# Peak surface field of a shallow negative bevel

## Premises

I take an abrupt junction in the plane $y=0$, with acceptor density $N_A$ above and donor density $N_D$ below, and write $r=N_A/N_D$. A plane bevel cuts the junction at the origin and rises along $y=x\tan\theta$, with $\theta<\pi/4$. The p layer left at $x>0$ has thickness $t=x\tan\theta$. The bevel is negative when the cross-section shrinks toward the more heavily doped side, which here means $r>1$. Nothing varies along the third direction.

My model has three premises.

- The depletion approximation holds. Dopants are fully ionised, neutral regions are equipotentials, and the field vanishes at the depletion edges. Both layers are thick enough to contain the depleted region.
- The permittivity $\varepsilon$ is uniform and isotropic.
- The bevel carries no net sheet charge, polarisation charge included, and the outside permittivity is set to zero. The field normal to the bevel therefore vanishes.

Let $u$ be the drop of potential below that of the neutral n region, so that the field is $\nabla u$. On the neutral p region $u=V=V_{bi}+V_R$, the built-in voltage plus the reverse bias. With $q$ the elementary charge and $k=qN_A/\varepsilon$, Poisson's equation in the depleted region reads

$$\nabla^2u=-k\quad(y>0),\qquad \nabla^2u=k/r\quad(y<0).$$

Far from the bevel the junction field $E_m$, the depletion depths and their sum are

$$E_m=\sqrt{\frac{2}{1+r}\,kV},\qquad x_p=\frac{E_m}{k},\qquad x_n=rx_p,\qquad W=(1+r)x_p .$$

I write $s$ for distance along the bevel, $E_s$ for the field along it, and $E_{pk}$ for the maximum of $E_s$.

## Dimensional analysis

The problem contains the dimensional quantities $k$ and $V$ and the pure numbers $r$ and $\theta$. From $k$ and $V$ I can form a length $\sqrt{V/k}$ and a field $\sqrt{kV}$, but no further pure number. Hence

$$E_{pk}=E_m\,G(r,\theta).$$

Voltage, permittivity and the overall doping level rescale the solution without changing its shape. What remains is to find $G$.

## The thin-slice limit

For a shallow bevel I first drop $u_{xx}$ and treat each vertical slice as one-dimensional. Where $t<x_p$ the p layer is fully depleted. Zero field at its top requires the slice to be neutral, so the n side is depleted to a depth $rt$. The field profile is a triangle of height $kt$ and base $(1+r)t$, and at the surface

$$u=\tfrac12k(1+r)t^2,\qquad \frac{du}{dx}=k(1+r)\,t\tan\theta .$$

This lateral field grows linearly until $t=x_p$, at $x=L=x_p\cot\theta$. Beyond that point the surface is neutral and its field is zero. The peak is

$$\boxed{E_0=\lambda E_m,\qquad \lambda=\left(1+\frac{N_A}{N_D}\right)\tan\theta .}$$

Since $\lambda=W/L$, the field ratio is also the aspect ratio of the depleted region, and $E_0=\frac{2}{L}\,V$. The dropped term scales as $V/L^2$ and the retained one as $V/W^2$. Their ratio is $\lambda^2$, so the slice limit requires $\lambda\ll1$, that is, $E_0\ll E_m$.

This count does not apply at $x=L$, where the slice field jumps to zero. The peak sits at that jump, so I need the two-dimensional solution to find its correction.

## The wedge at the origin

I try a straight n-side edge leaving the origin at an angle $\gamma$ below the bevel, with

$$u=\frac{k}{2r}\left[x\sin(\gamma-\theta)+y\cos(\gamma-\theta)\right]^2$$

for $y<0$, and the same expression minus $\tfrac12k(1+1/r)y^2$ for $y>0$. This satisfies Poisson's equation, has zero field on the edge and has a continuous field at the junction. Its normal derivative on the bevel is $ks[\sin2\gamma-(1+r)\sin2\theta]/2r$, which vanishes if

$$\sin2\gamma=m,\qquad m\equiv(1+r)\sin2\theta .$$

The field along the bevel is then

$$E_s=\frac{ks}{r}\left[\sin^2\gamma-(1+r)\sin^2\theta\right]=\frac{ks}{\cot\theta\cot\gamma-1}.$$

For $m<1$ there are two wedges, with angles $\gamma<\pi/4$ and $\pi/2-\gamma$. From here on $\gamma$ denotes the smaller angle and $\alpha=\gamma/\pi$. The case $m=1$ follows by continuity.

## Joining the wedge to the bulk

I subtract from $u$ the function equal to $-ky^2/2$ for $y>0$ and $ky^2/2r$ for $y<0$. The remainder $h$ is harmonic throughout the depleted region, so $H=h_y+ih_x$ is analytic in $z=x+iy$. The boundary conditions become $H=-ky/r$ on the n edge, $H=ky$ on the p edge, and

$$z=se^{i\theta},\qquad H=ks\sin\theta+ie^{-i\theta}E_s$$

on the bevel, with $s$ and $E_s$ real. These conditions are linear and homogeneous, so solutions can be added with real coefficients.

I parametrise the region by the lower half of a $w$ plane. The n edge is $w<0$, the bevel is $0<w<1$, and the p edge is $w>1$. The two wedges correspond to $s\propto w^\alpha$ and $s\propto w^{1/2-\alpha}$. An equation with these exponents at $w=0$ is

$$w^2(1-w)Y''+w\left(\tfrac12-w\right)Y'+\alpha\left(\tfrac12-\alpha\right)Y=0 .$$

In terms of Gauss's hypergeometric function $F$, it has the solutions

$$U=w^\alpha F\left(\alpha,\alpha;\tfrac12;1-w\right),$$

$$Q=w^\alpha\sqrt{1-w}\,F\left(\alpha+\tfrac12,\alpha+\tfrac12;\tfrac32;1-w\right).$$

By Euler's transformation both are unchanged under $\alpha\to\tfrac12-\alpha$. With real constants $K$ and $C$, I set

$$E_s=KQ,\qquad ks=K(CU-Q),\qquad H=K(CU\sin\theta+iQ\cos\theta),$$

and check each part of the boundary.

**Bevel.** Here $U$ and $Q$ are real, so the condition holds.

**p edge.** Here $U$ is real and $Q=i|Q|$. Both $H$ and $ky$ equal $K(CU\sin\theta-|Q|\cos\theta)$.

**n edge.** Each of $U$ and $Q$ is a sum of two parts, $w^\alpha$ and $w^{1/2-\alpha}$ times real hypergeometric series. The condition holds if each part has the ratio $E_s/s$ of its own wedge. For the first part this requires $CU/Q=\cot\theta\cot\gamma$, while Gauss's connection formula gives $U/Q=2\Gamma(1-\alpha)^2/\Gamma(\tfrac12-\alpha)^2$. The reflection formula for $\Gamma$ then yields

$$C=\frac{\pi\cot\theta}{D^2\sin2\gamma},\qquad D=\frac{\Gamma(\tfrac12+\alpha)\,\Gamma(1-\alpha)}{\sqrt\pi}.$$

This $C$ is unchanged under $\gamma\to\pi/2-\gamma$, so it serves the second part too.

**Far interior.** For large positive $w$, $U\simeq(D\sin2\gamma/2\pi)\ln w$ and $|Q|\simeq(\ln\sqrt w)/D$. The logarithms cancel in $H$, which is therefore the bounded solution of the differential equation. It must tend to $E_m$, so

$$H=E_m\,F\left(\alpha,\tfrac12-\alpha;1;1/w\right).$$

Gauss's sum gives $H=E_m/D$ at $w=1$. Equating this to $KC\sin\theta$ fixes $K=(2/\pi)D(1+r)E_m\sin\theta$. It also shows that the p edge meets the bevel at the height $y_c=x_p/D$.

As a check, the Wronskian $QU'-UQ'=1/[2\sqrt{w(1-w)}]$ gives $\int E_s\,ds=\pi K^2C/4k=V$ along the depleted bevel.

The function $Q$ vanishes at both ends of $0<w<1$ and is positive between them. At a stationary point the differential equation makes $Q''$ negative, so there is a single maximum. For $m\le1$ my result is

$$\boxed{\frac{E_{pk}}{E_m}=(1+r)\sin\theta\;\Phi(\gamma),\qquad \Phi=\frac{2}{\pi}D\max_{0<w<1}Q .}$$

The p thickness at any point of the depleted bevel follows from $t/x_p=U/D-(E_s/E_m)\sin\theta$.

## Small angles

For $\lambda\ll1$ I have $\theta<\lambda$ and $\gamma=\lambda+O(\lambda^3)$. At small $w$ the connection formula gives

$$\frac{2}{\pi}DQ\simeq Aw^\alpha-Bw^{1/2-\alpha},$$

$$A=\frac{\Gamma(\frac12+\alpha)\,\Gamma(\frac12-2\alpha)}{\pi\,\Gamma(1-\alpha)}=1+2\alpha\ln2+O(\alpha^2),\qquad B=\frac2\pi+O(\alpha).$$

To first order the profile is $1+\alpha\ln4w-(2/\pi)\sqrt w$. Its maximum lies at $\sqrt w=\pi\alpha=\gamma$, so

$$\frac{E_{pk}}{E_m}=\lambda\left[1-\frac{2\lambda}{\pi}\left(1+\ln\frac1{2\lambda}\right)+O(\lambda^2\ln^2\lambda)\right].$$

The slice result is recovered as $\lambda\to0$. Its leading correction lowers the peak and is of relative order $\lambda\ln(1/\lambda)$, which vanishes more slowly than the $\lambda^2$ of the simple count. The correction term reaches one tenth at $\lambda$ = 0.0466, which I take as the crossover out of the slice regime.

To the same order the peak lies at $t/x_p=1-(2\lambda/\pi)\ln(1/2\lambda)$. It is thus displaced from $x=L$ toward the origin by $(2/\pi)W\ln(1/2\lambda)$.

## The largest angle

The wedge exists up to $m=1$, that is, up to

$$\theta_c=\tfrac12\arcsin\frac1{1+r}.$$

For small $r$ this is $\theta_c\simeq\pi/4-\sqrt{r/2}$. For large $r$,

$$\theta_c\simeq\frac{1}{2(1+r)}\left[1+\frac1{6(1+r)^2}\right].$$

Near this limit $\pi/4-\gamma\simeq\sqrt{(1-m)/2}$. Because $\Phi$ is even in $\pi/4-\gamma$, the square root drops out of the peak field, and

$$\frac{E_{pk}}{E_m}=\frac{\Phi(\pi/4)}{2\cos\theta_c}+O(1-m),$$

with $\Phi(\pi/4)$ = 0.603. At $\theta_c$ the slice parameter is $\lambda=1/(2\cos^2\theta_c)$, which lies between $1/2$ and 1. The range of my solution therefore ends before $E_0$ reaches $E_m$.

## The doping ratio

**Small $r$.** At fixed angle, $\gamma=\theta+\tfrac12r\tan2\theta+O(r^2)$. The ratio $E_{pk}/E_m$ tends to the nonzero value $\sin\theta\,\Phi(\theta)$, with a correction linear in $r$. In the slice limit that correction is the factor $1+r$.

**Large $r$.** Now $\lambda=r\tan\theta\,(1+1/r)$, and the two regimes cross at $r=1$, where $x_n=x_p$. At fixed angle the range ends at $r_c=1/\sin2\theta-1$, so I take the large-$r$ limit at fixed $m$:

$$\frac{E_{pk}}{E_m}=\frac{m\,\Phi(\gamma)}{2\cos\theta}\simeq\frac m2\,\Phi(\gamma)\left[1+\frac{m^2}{8(1+r)^2}\right].$$

To leading order the two parameters merge into $m$. Holding the field ratio fixed then requires $\theta\propto1/(1+r)$.

**Fixed voltage and donor density.** With $E_1=\sqrt{2qN_DV/\varepsilon}$, the slice peak is $E_0=E_1\tan\theta\sqrt{r(1+r)}$. The last factor is approximately $\sqrt r\,(1+r/2)$ for small $r$ and $r+\tfrac12$ for large $r$. Heavier p doping thus keeps raising $E_0$ while $E_m=E_1\sqrt{r/(1+r)}$ saturates.

**The junction field.** Far inside, $z\simeq(W/\pi)\ln w$ plus a constant, with $w$ real and positive on the p edge. The junction therefore lies at $\arg w=-\pi/(1+r)$. The field on it has magnitude $|H|$, and the first term of the series for $H$ gives

$$\frac{|H|}{E_m}\simeq1+\frac{\alpha(\frac12-\alpha)}{|w|}\cos\frac{\pi}{1+r}.$$

The correction changes sign at $r=1$. For a negative bevel the junction field approaches $E_m$ from above, so the largest field in the diode exceeds $E_m$ even when the surface peak is well below it.

## Voltage

All fields and lengths scale as $\sqrt V$. This factor is approximately $\sqrt{V_{bi}}\,[1+(V_R/V_{bi})/2]$ at small bias and $\sqrt{V_R}\,[1+(V_{bi}/V_R)/2]$ at large bias, with the crossover at $V_R=V_{bi}$.

A p layer of thickness $d_p$ contains the depleted region while $y_c<d_p$. The scaling therefore holds for

$$V<\tfrac12(1+r)\,kD^2d_p^2 ,$$

which is $D^2$ times the voltage that depletes the same layer in a planar junction.

## Numbers for a GaN diode

I take $r$ = 3 and a bevel of 5°. For the relative permittivity I use the compiled static value along the c axis, 10.4 (Ioffe Institute), and assume it in all directions. I also assume $N_D$ = 2 × 10¹⁶ cm⁻³ and $V$ = 1000 V. The fields and lengths below belong to this model, and the ratios are independent of these three values.

The bulk junction has $E_m$ = 2.28 MV/cm, $x_p$ = 2.19 µm and $x_n$ = 6.57 µm. The slice length is $L$ = 25.0 µm.

The bevel has $\lambda$ = 0.350 and $m$ = 0.695, so $\gamma$ = 22.0°. Its angle lies above the slice crossover at 0.67° and below $\theta_c$ = 7.24°. At this angle the solution extends to $r_c$ = 4.76, and the small-$r$ limit of $E_{pk}/E_m$ is 0.0740.

The table gives the peak field in units of $E_m$ at the chosen doping ratio. Its last row is $\theta_c$.

| Angle (degrees) | Slice value $\lambda$ | With leading correction | Full solution | $E_{pk}/E_0$ |
|---|---|---|---|---|
| 0.5 | 0.0349 | 0.0321 | 0.0321 | 0.919 |
| 2 | 0.140 | 0.111 | 0.111 | 0.796 |
| 5 | 0.350 | 0.244 | 0.232 | 0.662 |
| 7.24 | 0.508 | 0.346 | 0.304 | 0.598 |

In every row the slice value lies above the full solution, and the leading correction reduces the difference.

Up to what angle can the slice formula and its leading correction be trusted? I plot both with the full solution for $E_{pk}/E_m$ at $r$ = 3, for angles up to $\theta_c$. The slice value is already about a tenth too high at the crossover, 0.67°, whereas the corrected formula follows the full solution closely for the first few degrees and exceeds it by 14 percent at $\theta_c$.

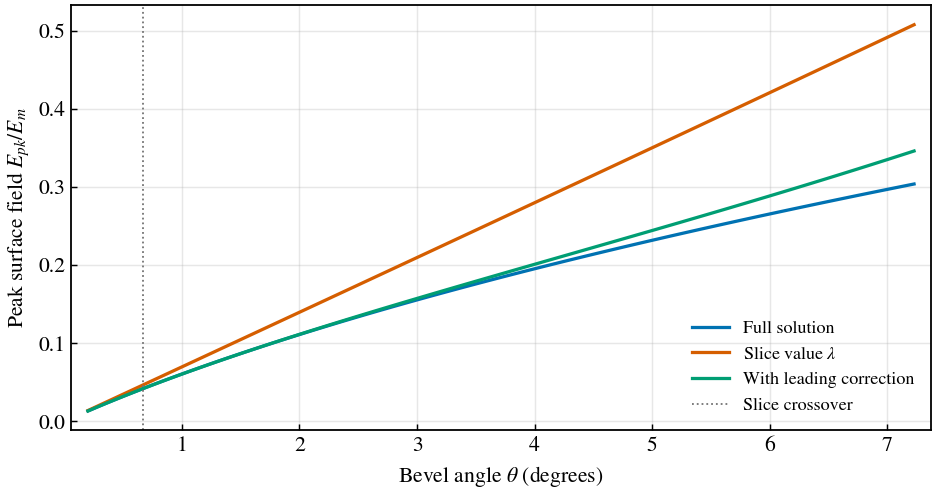

For the 5° bevel the slice formula gives $E_0$ = 0.800 MV/cm and the corrected formula gives 0.558 MV/cm. The full solution gives $E_{pk}$ = 0.529 MV/cm, so the slice formula is too high by 51 percent.

The peak lies at $x$ = 19.5 µm, where the remaining p layer is 1.70 µm thick. The p edge meets the bevel at $y_c$ = 2.48 µm, and the p layer must be thicker than this for these numbers to hold.